How large is the threshold correction to Y ∝ E^(1−2m) for 500 eV Ar⁺ on silicon?

For an ion of energy E that gives a recoil energy T to a target atom, I take the power-law cross section

dσ = C E^(−m) T^(−1−m) dT,  0 < T ≤ γE.

Here C is a constant, γ = 4M₁M₂/(M₁ + M₂)², and M₁ and M₂ are the masses of the ion and the target atom. For 0 ≤ m < 1 the nuclear stopping cross section is

Sₙ = ∫ T dσ = C γ^(1−m) E^(1−2m)/(1 − m).  (1)

With a constant deposition factor and "far above threshold", the sputtering yield Y (atoms removed per ion) is proportional to Sₙ, and so to E^(1−2m).

My case is Ar⁺ (39.95 amu) on silicon (28.09 amu) at 500 eV, modelled with an assumed exponent m = 0.25 and an assumed surface barrier U = 5 eV. Where does the derivation use "far above threshold", and what is the first correction without it? I tried starting the integral in (1) at T = U. That multiplies Sₙ by 1 − (U/γE)^(1−m) and lowers it by 3.2 %. Is this the correction?

Answer

In the cascade model set out below, the first correction has the relative order (U/γE)^(1−2m), a lower power than the one you found. It subtracts a constant from the yield, so that Y ∝ E^(1−2m) − E₀^(1−2m) with an energy E₀ that can be calculated. For your parameters it lowers the yield by 19.3 %. To find it, we solve the cascade at finite ion energy and then see which step turns the solution into the power law.

1. The premises

(a) The cascade is linear: a moving atom collides elastically with one atom at rest at a time, and no energy goes to electrons or to binding in the bulk. A target atom of energy ε has the cross section dσ = Cₜ ε^(−m) T^(−1−m) dT for 0 < T ≤ ε. The constant Cₜ is its own, and the exponent m is the same as for the ion. I take 0 < m < 1/2.

(b) The deposition factor α is constant. This means that a flux J of ions acts on the surface region as a uniform, steady source of primary recoils. The source makes αJN dσ recoils in the interval dT per unit volume and time, where N is the number density of atoms, dσ is the ion's cross section at energy E, and α does not depend on E. The deposited power per unit volume is then αJNSₙ.

(c) The flux of moving atoms at the surface is isotropic, and it equals the flux that this source would set up in an unbounded medium. I write Φ(ε) dε for the number density of atoms with energy in dε, multiplied by their speed.

(d) The surface is a planar barrier. An atom arriving at an angle θ to the outward normal escapes if ε cos²θ > U.

(e) The ion is far above threshold: x = γE/U ≫ 1.

I keep (a) to (d) throughout and drop (e).

By (c) and (d), the escaping current in dε is Φ dε times (1/2) ∫ cos θ d(cos θ), with cos θ running from √(U/ε) to 1. This angular factor equals (1 − U/ε)/4. No atom has more energy than γE, so

Y = (1/4J) ∫ Φ(ε) (1 − U/ε) dε,  from ε = U to γE.  (2)

The threshold of the model is therefore E = U/γ, or x = 1.

2. The spectrum of moving atoms

Follow the quantity ε^s carried by the atoms, with s > 1. The source supplies it at the rate

αJN ∫ T^s dσ = αJNC γ^m (γE)^(s−2m)/(s − m)

per unit volume. A collision that transfers a fraction t of an atom's energy replaces ε^s by (1 − t)^s ε^s + t^s ε^s. Such collisions occur at the rate NΦ dε Cₜ ε^(−2m) t^(−1−m) dt. Collisions therefore remove the quantity at the rate NCₜ D(s) ∫ Φ ε^(s−2m) dε, where

D(s) = ∫ t^(−1−m) [1 − (1 − t)^s − t^s] dt,  from t = 0 to 1.  (3)

In the steady state the two rates are equal. With the abbreviations K = αCγ^m/(4Cₜ) and W(s) = (s − m) D(s), this gives

∫ Φ(ε) ε^(s−2m) dε = 4JK (γE)^(s−2m)/W(s),  (4)

where ε runs from 0 to γE. Both sides are analytic in s, so (4) holds for complex s with Re s > 1. The constant K does not depend on E.

In (3), the part with 1 − (1 − t)^s becomes a beta function after one integration by parts, and the part with t^s gives −1/(s − m). The result is

W(s) = [Γ(1 − m) Γ(1 + s)/Γ(s − m) − s]/m,  (5)

where Γ is the gamma function.

We need the zeros of W, because they are the poles of (4). Expand t^(−1−m) = Σ cₖ (1 − t)^k, with k = 0, 1, 2, … and positive coefficients cₖ = Γ(k + 1 + m)/[k! Γ(1 + m)]. Using this in the first part of (3) gives

D(s) = Σ cₖ [1/(k + 1) − 1/(k + 1 + s)] − 1/(s − m).

This series continues D to the whole plane, with poles at s = m, −1, −2, …. Each term has an imaginary part with the sign of Im s, so all the zeros are real. On the real axis each term increases with s. Hence there is one zero between each pair of neighbouring poles, and at most one to the right of m.

The zero to the right of m is s = 1, where the bracket in (3) vanishes because a collision conserves energy. The next zero, s₁, lies between −1 and m, and it is negative because D(0) = 1/m is positive. At s = m the factor s − m cancels the pole of D and leaves W(m) = −1. So W has the same zeros as D.

3. Where "far above threshold" enters

The rightmost pole of (4) is at s = 1. Differentiating (5) shows that 1/W has there the residue

κ = 1/W′(1) = m/[ψ(1) − ψ(1 − m)],

with ψ = Γ′/Γ the digamma function. A term Aε^(2m−2) in Φ at small ε produces a pole A/(s − 1) on the left of (4). Matching the residues gives the spectrum for ε ≪ γE:

Φ∞(ε) = 4JKκ (γE)^(1−2m) ε^(2m−2).  (6)

The ion energy appears in (6) as an overall factor proportional to Sₙ, and the shape of this spectrum is independent of E.

Premise (e) is used at this point, in two replacements in (2): Φ is replaced by Φ∞, and the upper limit γE is replaced by infinity. The remaining integral is

∫ ε^(2m−2) (1 − U/ε) dε = U^(2m−1)/[(1 − 2m)(2 − 2m)],  from U to ∞.

It converges for m < 1/2, which is why (a) has a narrower range of m than (1). The yield becomes

Y∞ = K a x^(1−2m),  with a = κ/[(1 − 2m)(2 − 2m)].  (7)

By (1), this is the same as

Y∞ = κ α Sₙ/[8(1 − 2m) Cₜ U^(1−2m)],

which is your law, Y ∝ Sₙ ∝ E^(1−2m).

4. The first correction

To do without the two replacements, write the escape factor as an integral upward along a vertical line with Re s > 1:

(1/2πi) ∫ (ε/U)^(s−2m) ds/[(s − 2m)(s − 2m + 1)].

For ε > U the line can be closed to the left, and the two residues add up to 1 − U/ε. For ε < U it can be closed to the right, and the integral is zero. We may therefore put this expression into (2) and let ε run from 0 to γE. The integral over ε is then (4), and

Y/K = (1/2πi) ∫ x^(s−2m) ds/[W(s)(s − 2m)(s − 2m + 1)].  (8)

Equation (8) rests on (a) to (d) and holds for any x > 1.

By Stirling's formula, |W| grows as |s|^(1+m) in the vertical direction, so the line can be moved to the left. Each pole that it crosses contributes a power of x, and the powers fall in the order of the poles. From section 2, that order is s = 1, then s = 2m, then the two negative values s₁ and 2m − 1.

The pole at s = 1 returns (7). The pole at s = 2m contributes 1/W(2m), with no power of x at all. Stopping the line at Re s = 0 gives

Y = K [a x^(1−2m) − b + r(x)],  (9)

b = −1/W(2m) = 1/{2[1 − Γ(1 − m) Γ(2m)/Γ(m)]}.

The remainder r is the integral along Re s = 0. It is bounded by a constant times x^(−2m), so it vanishes at large x. The constant b is positive, because D increases between m and its zero at 1, and 2m lies in that interval.

Keeping the first two terms of (9), we have

Y ≈ Y∞ (1 − δ),  δ = (b/a) x^(−(1−2m)) = (E₀/E)^(1−2m),  (10)

E₀ = (U/γ) (b/a)^(1/(1−2m)).

The quantities α, C and Cₜ have cancelled from δ. For m = 1/4, equation (10) reads Y ∝ √E − √E₀. A plot of Y against √E thus approaches a straight line with the slope of the uncorrected law, displaced downward by Kb.

Differentiating (10) gives the local energy exponent,

n = d ln Y/d ln E = (1 − 2m)/(1 − δ),  (11)

which lies above 1 − 2m for E > E₀ and tends to it at high energy.

5. Why cutting the stopping integral misses it

A recoil with T < U cannot produce an atom with ε > U, so it is correct that such recoils contribute nothing. But your estimate still lets each recoil above U feed the spectrum (6) in proportion to its energy, and (6) extends to infinite ε. It therefore counts escaping atoms with more energy than the recoil that started their cascade.

The part of (7) that comes from atoms with ε > γE is

(1/4J) ∫ Φ∞ (1 − U/ε) dε = Kκ [1/(1 − 2m) − 1/((2 − 2m)x)],  from γE to ∞.

At large x this tends to the constant Kκ/(1 − 2m), which is of the same order as the correction in (9). For m = 1/4, removing this tail accounts for 79 % of b. The rest comes from the difference between Φ and Φ∞ below γE.

A term of your relative order, x^(−(1−m)), would require a pole of the integrand of (8) at s = m. The source does supply a factor 1/(s − m), but the pole of D cancels it and leaves W(m) = −1. This cancellation follows from the equal exponents in premise (a). Under that premise, the expansion has no term of the order you found.

6. The size for Ar⁺ on silicon

The masses give γ = 0.970, so at 500 eV with the assumed barrier x = 97.0. For m = 0.25 the constants are

κ = 0.4915,  a = 0.6553,  b = 1.247.

The leading term of (9) is a√x = 6.45, and b is subtracted from it. Hence

δ = 0.193,

a reduction of the yield by 19.3 %, or 6.0 times your estimate. By (11) the local exponent is 0.62 in place of 1/2. Doubling the ion energy multiplies the yield (10) by 1.51, against 1.41 for the pure power law.

The intercept of the straight line is E₀ = 18.7 eV. This is 3.62 times the threshold of the model, U/γ = 5.16 eV, so extrapolating (10) to zero yield does not return the threshold.

To check that two terms suffice at this energy, move the line past the next two poles. For s₁ ≠ 2m − 1 they give

r ≈ x^(s₁−2m)/[W′(s₁)(s₁ − 2m)(s₁ − 2m + 1)] − 1/[x W(2m − 1)].

For m = 1/4, the zero of (5) is s₁ = −0.461, and r ≈ 0.0684 − 0.0509 = 0.018. This is 1.4 % of the first correction and 0.27 % of the leading term. The four residues together give Y/K = 5.22, compared with 5.21 from the first two. A numerical integration of (8) agrees with the sum of the four residues to one part in ten thousand.

The correction δ of (10) is compared in the figure with your estimate (U/γE)^(1−m) over a range of ion energies, for Ar⁺ on silicon with m = 0.25 and U = 5 eV. On logarithmic axes they are straight lines with slopes −(1 − 2m) and −(1 − m), so δ exceeds your estimate by a factor that grows with E. The reduction obtained from all four residues lies a little below δ at the lowest energies and merges with it as E rises.

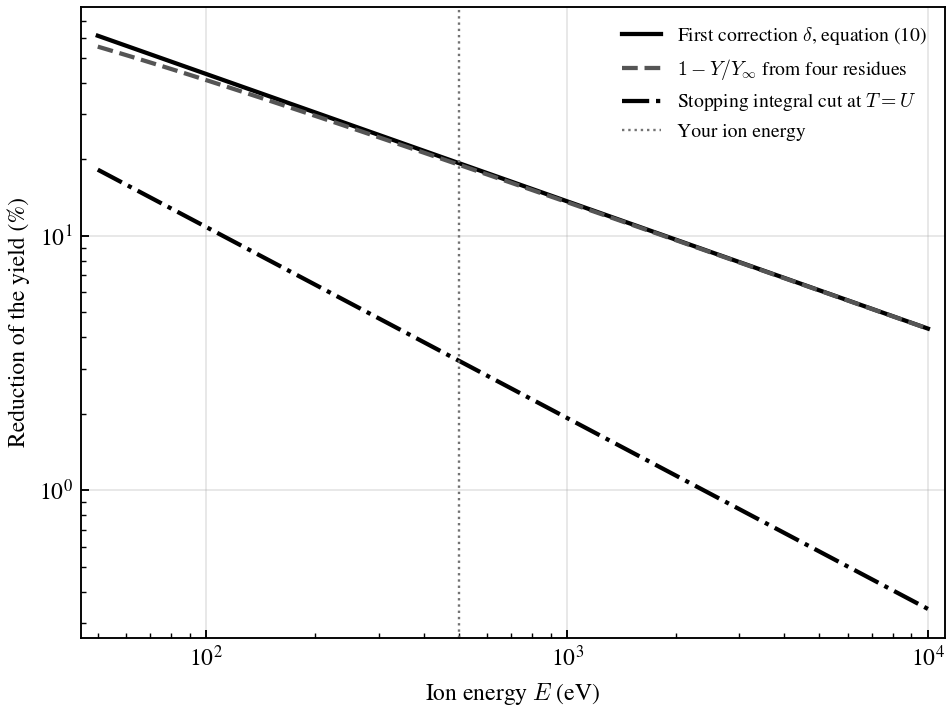

For the assumed exponents m = 0.2, 0.25 and 0.3, with the same E and U, equations (10) and (11) give:

m = 0.2:  δ = 13.7 %,  n = 0.70 in place of 0.60
m = 0.25:  δ = 19.3 %,  n = 0.62 in place of 0.50
m = 0.3:  δ = 27.2 %,  n = 0.55 in place of 0.40

These figures belong to the model defined by (a) to (d), with assumed values of m and U. For m = 1/4 the correction scales as √(U/E), so halving it takes four times the ion energy, and with the assumed barrier it falls to 5 % at E = 7.5 keV.